# Gap width and multipole order for two vias

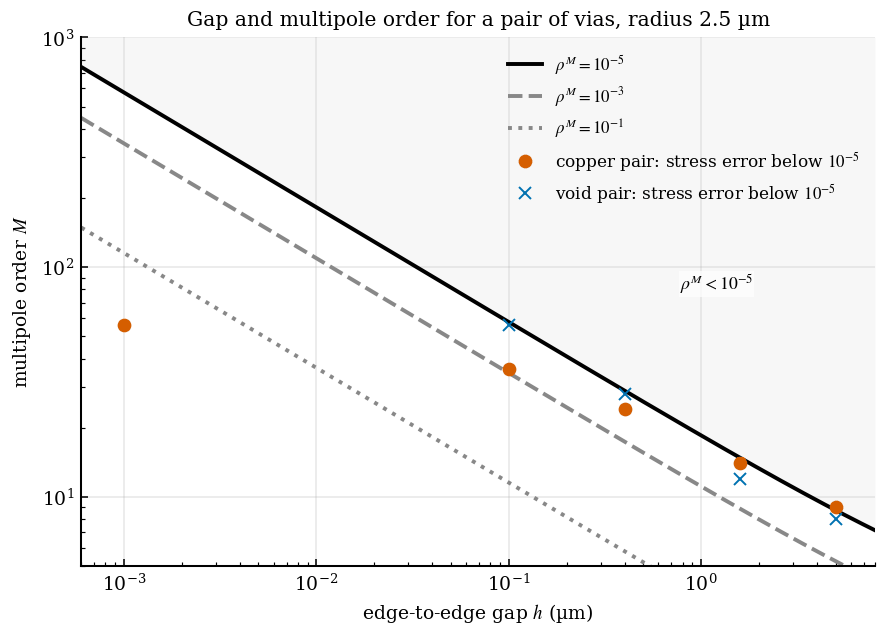

**Both axes.** The gap $h$ is a length. The order $M$ is a count: how many multipole terms per via an elastic calculation keeps. Orange marks copper vias in cooled silicon; blue marks empty holes in silicon under remote tension. Each symbol is the first order on a coarse trial grid that passed the stress test, so it isn't an exact minimum.

**Black line, left half.** Follow it across two decades of gap and count the decades it drops. The slope gives $M\propto h^{-1/2}$. Geometry sets this: $\rho$ bounds the long-run decay of the multipole coefficients per order, and near contact $\ln(1/\rho)\approx\sqrt{h/a}$, with radius $a=2.5$ µm.

**Blue cross at $h=0.1$ µm.** Here $\sqrt{h/a}=0.2$, and an error of $10^{-5}$ needs $\ln(10^5)\approx11.5$. Divide, then compare with the height of the cross. A length ratio has nearly predicted a count found by testing stresses.

**Orange dot below that cross.** See which line it almost touches. That line's label gives $\rho^M$ at the dot, about a hundred times larger than the stress error allowed. The bound limits a rate of decay; the size of the terms is a separate matter.

**Orange dot at far left.** Now $\sqrt{h/a}=0.02$. Read $M$ from the axis and work out $e^{-0.02M}$: about one third. The geometric factor has hardly fallen, yet the stress passes at $10^{-5}$. Copper differs only modestly from silicon in stiffness, so weak reflections between the vias may explain this. The holes also carry a different load, so the comparison can't isolate that cause. A 1 nm gap is a numerical limit, not a realistic via spacing.

**The two rightmost pairs.** Orange now lies above blue. Copper's saving in orders appears only at the narrower gaps.